Fejér summation and positive damping kernels

1. Damped Fourier sums

Let f be a real 2π-periodic function or distribution with coefficients c_n = (1/2π)∫ f(x) e^(−inx) dx. Integrals without limits run over [−π, π]. Keep the terms |n| < N and weight them with real damping factors g_n = g_(−n), where g_0 = 1 and g_n = 0 for |n| ≥ N. Inserting c_n gives a convolution:

f_N(x) = Σ g_n c_n e^(inx) = (1/2π)∫ K(y) f(x − y) dy,   K(y) = Σ g_n e^(iny).   (1)

The kernel K is even. Write ⟨u⟩ = (1/2π)∫ K(y) u(y) dy; then ⟨1⟩ = 1.

The sharp cutoff, g_n = 1 for |n| < N, gives a geometric series, the Dirichlet kernel

D_N(y) = sin[(N − ½)y]/sin(y/2),

which changes sign for N ≥ 2.

The Cesàro mean averages the partial sums with kernels D_1, …, D_N. Harmonic n occurs in N − |n| of them, so g_n = 1 − |n|/N. There are also N − |n| pairs j, l in 1, …, N with j − l = n. This gives the Fejér kernel

F_N(y) = (1/N)|Σ_j e^(ijy)|² = (1/N)[sin(Ny/2)/sin(y/2)]² ≥ 0.   (2)

2. Consequences of positivity

Let K ≥ 0. Then (1) is a weighted average of f. A nonnegative f, or a sum of delta functions with positive weights, gives f_N ≥ 0. A bounded f gives no overshoot:

inf f ≤ f_N(x) ≤ sup f.

Define the width w of the kernel by

w² = ⟨4 sin²(y/2)⟩ = 2(1 − g_1).   (3)

Let f be continuous, and let η(δ) be its largest change over a distance of at most δ, with 0 < δ < π. Split f_N(x) − f(x) = ⟨f(x − y) − f(x)⟩ at |y| = δ. By (3) the kernel weight at |y| > δ is at most w²/[4 sin²(δ/2)], so

max|f_N − f| ≤ η(δ) + w² max|f|/[2 sin²(δ/2)].

Take w → 0 first, then δ → 0: the convergence is uniform. The Fejér kernel has w² = 2/N, so Cesàro means of a continuous f converge uniformly (Fejér's theorem).

If f is Lipschitz, |f(x) − f(x′)| ≤ L|x − x′|, then

max|f_N − f| ≤ Lm,   m = ⟨|y|⟩.   (4)

The periodic continuation of L|x| attains this bound at x = 0. Its series |x| = π/2 − (4/π) Σ cos(nx)/n², over odd n > 0, gives

m = π/2 − (4/π) Σ g_n/n² = (4/π) Σ (1 − g_n)/n²,   n odd, n > 0.   (5)

For the Fejér factors the terms n < N of the last sum are 1/(Nn) and add to (ln N)/(2N) + O(1/N). The terms n ≥ N add to O(1/N). Hence

m_F(N) = (2/π)(ln N)/N + O(1/N).   (6)

3. The positive kernel of least width

By the Fejér–Riesz theorem a nonnegative trigonometric polynomial of degree below N can be written K = |Σ_j a_j e^(ijy)|², j = 1, …, N. Then g_n = Σ_j a_(j+n) a_j*, and g_0 = 1 normalises the vector of the a_j.

By (3), least width means largest g_1. Now g_1 is the expectation value of the N × N matrix with ½ on the two diagonals next to the main one and zeros elsewhere. With θ = π/(N + 1), its eigenvectors are sin(ljθ) and its eigenvalues cos(lθ), l = 1, …, N. The largest has l = 1, so a_j = √[2/(N + 1)] sin(jθ). Summing the products gives the Jackson factors and kernel:

g_n = [(N + 1 − n) cos(nθ) + sin(nθ) cot θ]/(N + 1),   0 ≤ n < N,   (7)

J_N(y) = [2/(N + 1)] sin²θ cos²[(N + 1)y/2]/(cos y − cos θ)².

Here g_1 = cos θ, so the resolution, measured by (3), is

w = 2 sin(θ/2) ≈ π/N for large N.

On [−π, π] we have |y| ≤ π|sin(y/2)|. The Cauchy–Schwarz inequality then gives

m ≤ (π/2)w < π²/[2(N + 1)].   (8)

The Lipschitz error is O(1/N), without the logarithm.

For N > 2 the first zero of F_N, at 2π/N, lies closer to the origin than that of J_N, at 3θ. The larger Fejér width comes from the tails: the integrand in (3), 4 sin²(y/2) F_N = (4/N) sin²(Ny/2), is spread over the whole period.

4. Model: one bond of the cubic Anderson lattice

The Anderson model has random site energies and a hopping element −t between nearest neighbours, here on a simple cubic lattice of spacing a. Its smallest piece that carries a current is one bond along the field: two sites, open ends, volume Ω = 2a³. Take one spinless electron at zero temperature and one realisation of the disorder, with site energies ±Δ/2. In the site basis, with Pauli matrices τ_x and τ_z, the Hamiltonian and the position are

H = (Δ/2)τ_z − tτ_x,   X = (a/2)τ_z.

The levels are ±E/2 with E = √(Δ² + 4t²). The element of X between them has |X_10| = at/E. For ω > 0 the Kubo formula gives the real part of the conductivity (SI units, elementary charge e):

σ(ω) = (πe²ω/Ω)|X_10|² δ(ħω − E) = [πe²t²/(2ħaE)] δ(ħω − E).

Map the window 0 ≤ ħω ≤ E_c onto 0 ≤ x ≤ π by x = πħω/E_c. Choose E_c = 2E, which puts the line at x = π/2. Then

σ = σ₀ f,   f = π δ(x − π/2),   σ₀ = πe²t²/(4ħaE²).

Continue f evenly and periodically. Its coefficients are c_n = cos(nπ/2). With z = x − π/2, equation (1) gives the reconstruction σ_N = σ₀ f_N, where

f_N = ½[K(z) + K(z + π)] = 1 + 2 Σ g_(2k) cos(2kz),   k ≥ 1.   (9)

For even N ≥ 4 this sums to

sharp cutoff:   f_N = sin[(N − 1)z]/sin z,
Fejér:   f_N = (2/N) sin²(Nz/2)/sin²z,
Jackson:   f_N = ½[J_N(z) + J_N(z + π)].

The last two are nonnegative. At z = 3π/[2(N − 1)] the first equals −1/sin z, which is below −2(N − 1)/(3π). The sharp cutoff thus gives a negative conductivity whose depth grows without bound as N increases.

The sharp cutoff is compared with the two positive kernels in the plot of σ_N/σ₀ against ħω/E, at N = 16 and E_c = 2E. It gives the tallest and narrowest peak at the line ħω = E, but oscillates between positive and negative values across the whole window. The Fejér and Jackson curves stay nonnegative; the Jackson peak is somewhat lower and broader than the Fejér peak, and its side lobes are much weaker.

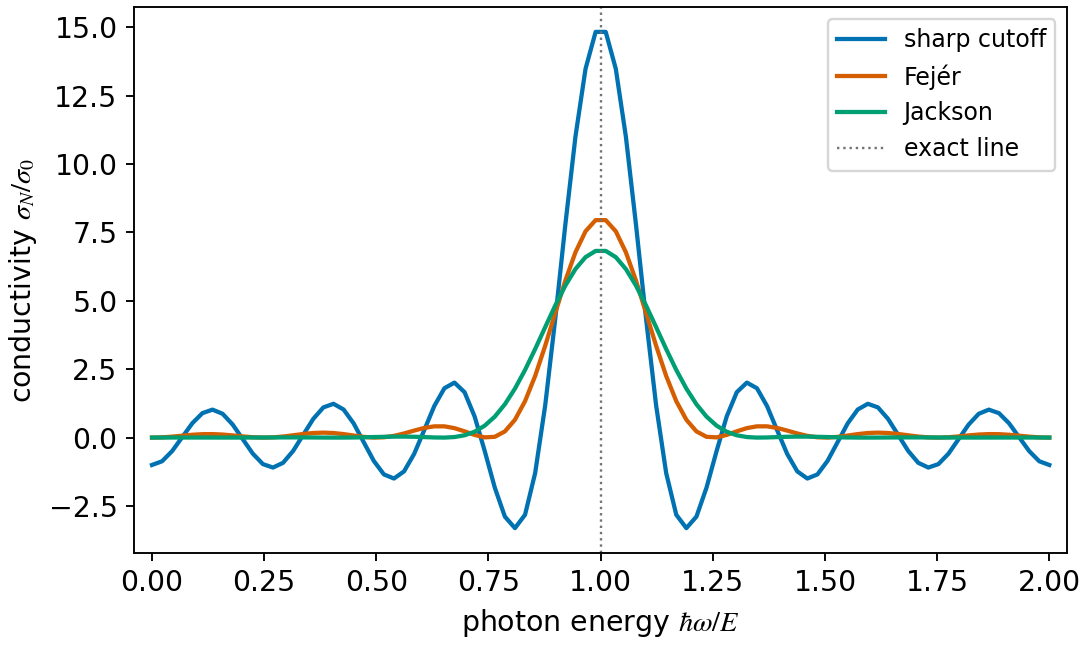

Assume the model parameters t = 1 eV, Δ = 1.5 eV and a = 0.5 nm. Then E = 2.50 eV, E_c = 5 eV and σ₀ = 612 S/cm.

For N = 4 one harmonic survives, f_4 = 1 − 2g_2 cos 2x. The conductivities are in S/cm:

Cutoff | g_2 | σ_4 at ω = 0 | σ_4 at ħω = E
sharp | 1 | −612 | 1840
Fejér | 1/2 | 0 | 1220
Jackson | 1/√5 | 64.6 | 1160

The fraction of the spectral weight below x is

Q(x) = (1/π)∫₀ˣ f_4(x′) dx′ = (x − g_2 sin 2x)/π.

For the line itself this fraction is a step from 0 to 1. For the two positive kernels Q rises monotonically from 0 to 1. For the sharp cutoff it overshoots, reaching 5/6 + √3/(2π) = 1.109 at x = 5π/6.

5. Comparison with the general statement

For the positive kernels f_N/π is a probability density on [0, π].

Resolution. By (9) the mean of sin²z is s² = (1 − g_2)/2. The Fejér factors give s = 1/√N. Equation (7) gives g_2 = (N cos 2θ + 1)/(N + 1), so for the Jackson factors

s = √[N/(N + 1)] sin θ ≈ π/N,

in agreement with w at large N. In energy the line width is E_c s/π. At N = 64 it is 199 meV for Fejér and 76.3 meV for Jackson, against E_c/N = 78.1 meV.

Lipschitz error. Let d be the mean of |z|, the distance by which the reconstruction displaces the weight. The even periodic continuation of u = |x − π/2| has L = 1 and the series π/4 + (2/π) Σ cos(2kx)/k², over odd k > 0. Integrating it against (9) gives

d = π/4 − (2/π) Σ g_(2k)/k²,   k odd, k > 0.   (10)

This equals u_N(π/2) − u(π/2), the error of the damped sum of u at its kink. So (4) requires d ≤ m.

For the Fejér factors and even N, comparison with (5) gives d = m_F(N/2)/2. By (6), d = (2/π)(ln N)/N + O(1/N): the two-site model attains the leading term of the general bound. For the Jackson factors (8) gives Nd < π²/2. Equations (5) and (10) yield:

N | Nd, Fejér | Nm, Fejér | Nd, Jackson | Nm, Jackson
4 | 1.868 | 2.322 | 2.003 | 2.085
16 | 2.768 | 3.210 | 2.302 | 2.310
64 | 3.652 | 4.093 | 2.395 | 2.396
256 | 4.534 | 4.976 | 2.421 | 2.421

In each row d < m for both kernels. At N = 4 the Fejér kernel has the smaller d, because (10) then depends on g_2, whereas the Jackson kernel maximises g_1. In the other three rows the Jackson kernel has the smaller d.

Between the last two rows the Fejér value of Nd rises by 0.883, matching the logarithmic increment (2/π) ln 4 = 0.883. The Jackson values stay below π²/2 = 4.93. At N = 256 the mean displacement in energy, E_c d/π, is 28.2 meV for Fejér and 15.1 meV for Jackson.